# What the approximation D ≈ P does to gain and delay in a BaTiO₃/SrTiO₃ stack

A negative-capacitance layer in series with a dielectric raises the charge that a small voltage step delivers, and it lengthens the time the charge needs to settle. If the ferroelectric follows viscous Landau dynamics and its displacement $D$ is replaced by its polarisation $P$, the gain $G$ and the relaxation time $\tau$ obey

$$\frac{G}{\tau}=\frac{1}{r\,t_F\,C_D}.$$

Here $r$ is the viscous resistivity of the ferroelectric, $t_F$ its thickness and $C_D$ the capacitance per area of the dielectric. The right-hand side does not contain the negative curvature of the Landau energy. Tuning that curvature at fixed $r$, $t_F$ and $C_D$ therefore trades gain against speed at a fixed rate.

This tutorial removes the replacement $D\approx P$, derives the first correction, and evaluates it for BaTiO₃ on SrTiO₃ close to the transition temperature of BaTiO₃.

## Premises and conventions

All charges and capacitances are per unit area. The stack has ideal metal electrodes, a stiff voltage source, no leakage and no free charge at the internal interface. The polarisation is uniform across the film. The dielectric is linear and responds without delay.

We study small changes about the state $P=0$. With $E$ the field in the ferroelectric, the Landau equation linearised there is

$$r\,\frac{dP}{dt}=E+\kappa P,\qquad \kappa>0 .$$

The positive $\kappa$ is the negative curvature of the Landau energy with its sign reversed. In a short-circuited layer, $E=0$ and $P$ grows exponentially. The series dielectric has to prevent this.

A voltage step $V$ at $t=0$ divides between the layers, and the electrode charge $Q$ equals the displacement in both:

$$V=t_F E+\frac{Q}{C_D}.$$

The gain is the final charge divided by the charge $C_DV$ that the dielectric alone would take:

$$G=\frac{Q(\infty)}{C_D V}=\frac{C_{tot}}{C_D}.$$

It is also the voltage gain at the internal interface, because the voltage across the dielectric is $Q/C_D$.

## Where the assumption enters

Up to this point the charge $Q$ and the polarisation $P$ are different quantities. The approximation enters when we set $Q=P$ in the voltage balance. Then $E=(V-P/C_D)/t_F$, and the Landau equation becomes

$$r\,t_F\frac{dP}{dt}=V-\left(\frac{1}{C_D}-\kappa t_F\right)P .$$

The bracket is $1/C_{tot}$, so the relaxation time is $\tau_0=r\,t_F\,C_{tot}$. Define the matching number

$$m=\kappa\,t_F\,C_D .$$

The approximate gain and time are

$$G_0=\frac{1}{1-m},\qquad \tau_0=\frac{r\,t_F\,C_D}{1-m}.$$

Both diverge as $m\to1$, and their ratio is the relation stated at the start.

The initial slope explains why $m$ cancels. For an exponential rise from zero, $G_0/\tau_0$ is the slope of $Q/(C_DV)$ just after the step. At that instant $P=0$, so the term $\kappa P$ vanishes and the curvature cannot affect the slope.

This argument also shows where to look for a correction. It needs a charge that starts from zero, and a charge that can jump at $t=0$ breaks that condition.

## Dropping the assumption

Let the ferroelectric have a background permittivity $\varepsilon_b=\varepsilon_0k_b$ that responds without delay. Here $P$ denotes the slow polarisation in the Landau equation, without the background part. The electrode charge is now

$$Q=P+\varepsilon_b E .$$

Insert this into the voltage balance and solve for the field:

$$E=\frac{C_DV-P}{S},\qquad S=t_FC_D+\varepsilon_b .$$

The Landau equation becomes

$$r\frac{dP}{dt}=\frac{C_DV}{S}-\left(\frac1S-\kappa\right)P .$$

Its relaxation time and final polarisation are

$$\tau=\frac{rS}{1-\kappa S},\qquad P(\infty)=\frac{C_DV}{1-\kappa S}.$$

The stack is stable for $\kappa S<1$. In the final state $E=-\kappa P$, so the charge is $Q(\infty)=(1-\kappa\varepsilon_b)P(\infty)$. This gives

$$G=\frac{1-\kappa\varepsilon_b}{1-\kappa S},\qquad
\frac{G}{\tau}=\frac{1-\kappa\varepsilon_b}{r\,(t_FC_D+\varepsilon_b)} .$$

The factor that diverges near matching still cancels, but a dependence on $\kappa$ remains in the numerator.

## The first correction

The natural small parameter compares the background capacitance of the ferroelectric with the dielectric:

$$x=\frac{\varepsilon_b}{t_FC_D}=\frac{\varepsilon_b/t_F}{C_D}.$$

Since $\kappa\varepsilon_b=mx$, the ratio takes the form

$$\frac{G}{\tau}=\frac{1}{r\,t_F\,C_D}\;\frac{1-mx}{1+x}
\simeq\frac{1}{r\,t_F\,C_D}\,\bigl[1-(1+m)x\bigr].$$

The first correction is $-(1+m)x$. To this order it can also be written $-(2-1/G)x$.

It has two parts, each with its own cause:

- **The part $-x$ is a weaker drive.** The background charge adds to the voltage across the dielectric. The initial field on the polarisation falls from $V/t_F$ to $V/[t_F(1+x)]$.
- **The part $-mx$ is a loss of final charge.** In the final state the field in the ferroelectric points against $P$. The background charge $\varepsilon_bE$ therefore subtracts from the polarisation charge.

At $m=0$ the correction is $-x$, and it approaches $-2x$ as the gain grows. The ratio thus depends on matching, but within a bounded range.

### Gain and delay separately

With $m=1-1/G_0$, the full expressions for gain and delay are

$$\frac{G}{G_0}=\frac{1-mx}{1-(G_0-1)x},\qquad
\frac{\tau}{\tau_0}=\frac{1+x}{1-(G_0-1)x}.$$

To first order the gain rises by the fraction $x(G_0-1)^2/G_0$ and the delay by the fraction $xG_0$. Both fractions grow with gain. The common denominator cancels in the ratio, which leaves the bounded correction found above.

The expansion of $G$ and $\tau$ requires $(G_0-1)x\ll1$. The expansion of $G/\tau$ requires $x\ll1$, since $m<1$ in a stable stack.

## A form that stays independent of matching

The initial-slope argument can be repaired. Just after the step $P$ is still zero, but the background has already responded. The normalised charge jumps to

$$g_i=\frac{Q(0^+)}{C_DV}=\frac{\varepsilon_b}{S}=\frac{x}{1+x}.$$

From there it relaxes exponentially to $G$ with time constant $\tau$. Subtracting the jump gives

$$\frac{G-g_i}{\tau}=\frac{1}{r\,t_F\,C_D\,(1+x)^2}.$$

The curvature $\kappa$ has dropped out without any expansion in $x$. The matching-independent quantity is therefore the slow part of the gain divided by the delay. If the jump is ignored, part of the gain that costs no relaxation time is counted as if it did.

Rearranged, the result is a straight line:

$$G=\frac{x}{1+x}+\frac{\tau}{r\,t_F\,C_D\,(1+x)^2}.$$

As $\kappa$ is tuned in a fixed stack, the points $(\tau,G)$ move along this line. With $D\approx P$ the line passes through the origin. The background permittivity gives it a positive intercept and a smaller slope. Two points on the line fix the intercept $g_i$, and then $x=g_i/(1-g_i)$.

## Size of the correction for BaTiO₃ on SrTiO₃

### Inputs

The background constant is set to the high-frequency dielectric constant of BaTiO₃, $k_b=5.75$ (mean value, compiled, Jiangang He 2017). For SrTiO₃ the static constant is $k_D=310$ (room temperature, compiled, Jiawang Hong 2013), so that $C_D=\varepsilon_0k_D/t_D$. The model assumes that both values hold at the working temperature.

The curvature follows an assumed Curie–Weiss law,

$$\kappa=\frac{\Delta T}{\varepsilon_0\Theta},\qquad \Delta T=T_0-T,$$

with an assumed Curie constant $\Theta=150000$ K. The temperature $T_0$, at which $\kappa$ vanishes, serves as the transition temperature of the model. The viscous resistivity is assumed to be $r=0.001$ Ω m. The numbers below are therefore results of this model stack.

### Choosing the thickness

Take a SrTiO₃ thickness of $t_D=2$ nm and ask for a gain of $G=5$ at $\Delta T=20$ K. Write

$$\eta=\kappa\varepsilon_b=\frac{k_b\,\Delta T}{\Theta}.$$

Since $\kappa S=m+\eta$, the gain is $G=(1-\eta)/(1-m-\eta)$, and solving for $m$ gives

$$m=(1-\eta)\left(1-\frac1G\right),\qquad
t_F=\frac{m}{\kappa C_D}=\frac{m\,\Theta\,t_D}{k_D\,\Delta T}.$$

The required BaTiO₃ thickness is 38.7 nm. The small parameter is $x=\eta/m=$ 9.59 × 10⁻⁴, and the first-order correction to $G/\tau$ is −0.173 %. The full expression gives −0.172 %.

### Temperature sweep in the fixed stack

Keep this stack and change $\Delta T$. The last three columns show how far the full result lies from the result with $D\approx P$ at the same temperature.

| $\Delta T$ (K) | $G$ | $\tau$ (ns) | Shift of $G$ (%) | Shift of $\tau$ (%) | Shift of $G/\tau$ (%) |
|---|---|---|---|---|---|
| 10 | 1.67 | 0.0886 | 0.0255 | 0.160 | −0.134 |
| 20 | 5 | 0.266 | 0.307 | 0.480 | −0.172 |
| 24 | 25.1 | 1.33 | 2.22 | 2.41 | −0.188 |

In the last row the shift of the delay is more than ten times the shift of the ratio. That row lies close to the stability limit $\kappa S=1$, which this stack reaches at $\Delta T=25.00$ K. The approximation $D\approx P$ places the limit at 25.02 K. This small displacement of the limit produces the larger shifts of $G$ and $\tau$.

The common denominator $1-(G_0-1)x$ cancels in the ratio $G/\tau$, but not in $G$ or $\tau$ alone. The figure shows this through the size of the three shifts against $\Delta T$, with the layers held at $t_D=2$ nm and $t_F=38.7$ nm. Towards the stability limit the shifts of gain and delay climb steeply and approach each other, while that of the ratio stays below $2x=$ 0.192 %.

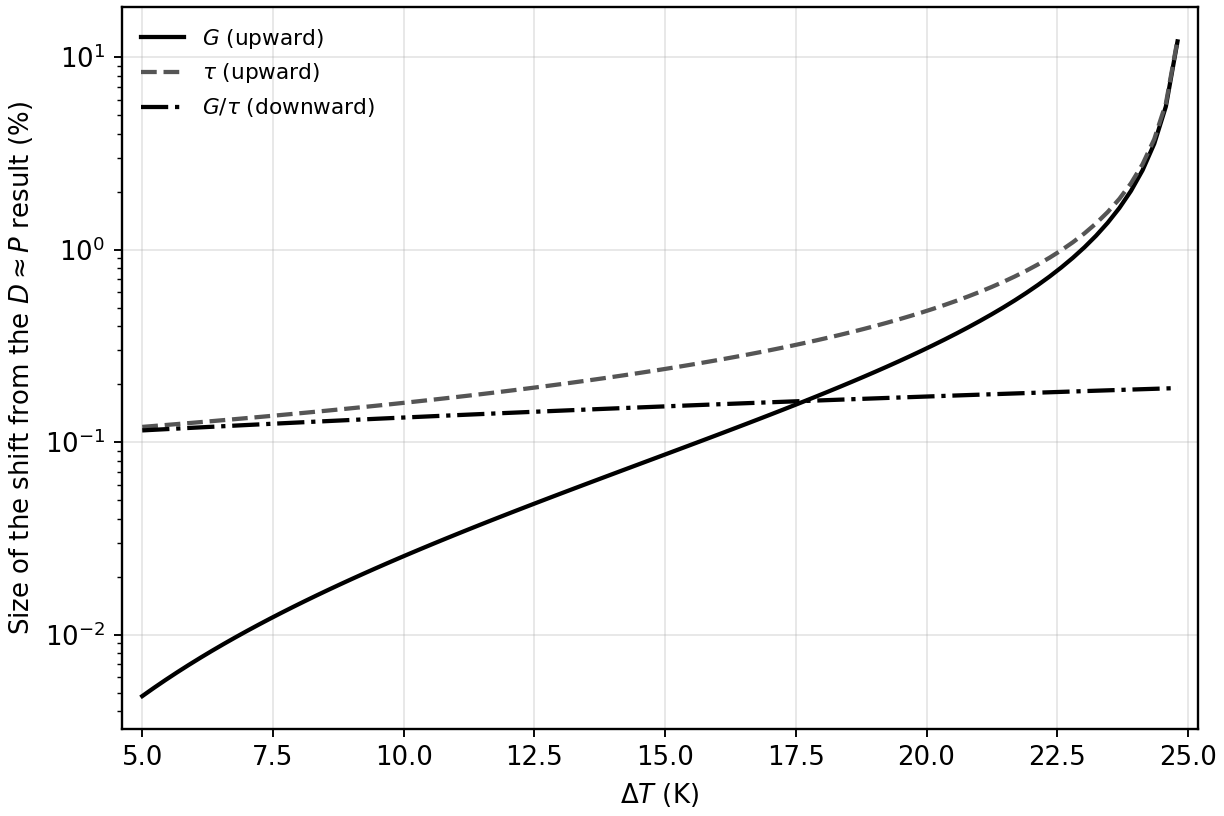

## Why proximity to the transition suppresses the correction

At fixed gain, $x$ is tied to the curvature. Inserting $x=\eta/m$ and the expression for $m$ gives, to first order in $\eta$,

$$\frac{G}{\tau}\simeq\frac{1}{r\,t_F\,C_D}\left[1-\frac{2G-1}{G-1}\,\frac{k_b\,\Delta T}{\Theta}\right],\qquad G>1 .$$

The correction is proportional to $\Delta T$. A weaker curvature requires a larger $t_FC_D$ for the same gain, and this reduces the share of the background charge.

The permittivity and thickness of SrTiO₃ have dropped out of the bracket. They set the BaTiO₃ thickness. An error in $k_D$ at the working temperature therefore changes the design value of $t_F$, but not the relative correction at a given gain.

The same holds for an added linear interface layer. It lowers $C_D$ through the series sum of inverse capacitances, and $t_F$ must rise to restore the gain. The product $t_FC_D$, and with it $x$, returns to its former value.

The next table redesigns the thickness for a gain of 5 at each temperature, with the same SrTiO₃ layer.

| $\Delta T$ (K) | $t_F$ (nm) | $G/\tau$ (ns⁻¹) | Correction to $G/\tau$ (%) |
|---|---|---|---|
| 5 | 155 | 4.70 | −0.0431 |
| 20 | 38.7 | 18.8 | −0.172 |
| 50 | 15.5 | 46.9 | −0.431 |

The smaller correction has a price in speed. To leading order $t_FC_D=(1-1/G)/\kappa$, so at fixed gain

$$\frac{G}{\tau}\simeq\frac{\kappa}{r\,(1-1/G)} .$$

The gain per unit time falls in proportion to $\Delta T$, just as the relative correction does.

## An error budget

Suppose a compact model uses $G/\tau=1/(r\,t_F\,C_D)$ and may be wrong by a fraction $\delta$. The first-order formula turns this into a temperature distance:

$$\Delta T_\delta=\delta\,\frac{\Theta}{k_b}\,\frac{G-1}{2G-1}.$$

For $\delta=1$ % and a gain of 5, the model gives $\Delta T_\delta=$ 116 K, provided that the linear law for $\kappa$ is continued that far. The stack designed above, at $\Delta T=20$ K, lies inside this budget.

The budget covers the ratio. A model that must predict $G$ or $\tau$ individually has to be checked against their own first-order shifts, $x(G_0-1)^2/G_0$ and $xG_0$. The sweep shows the difference: at $\Delta T=24$ K the ratio meets the 1 % budget, while the gain and the delay each exceed it.

The remedy within the same model is to replace $Q=P$ by $Q=P+\varepsilon_bE$. The stack then keeps a single relaxation time, and the three closed expressions for $G$, $\tau$ and $g_i$ describe its full step response.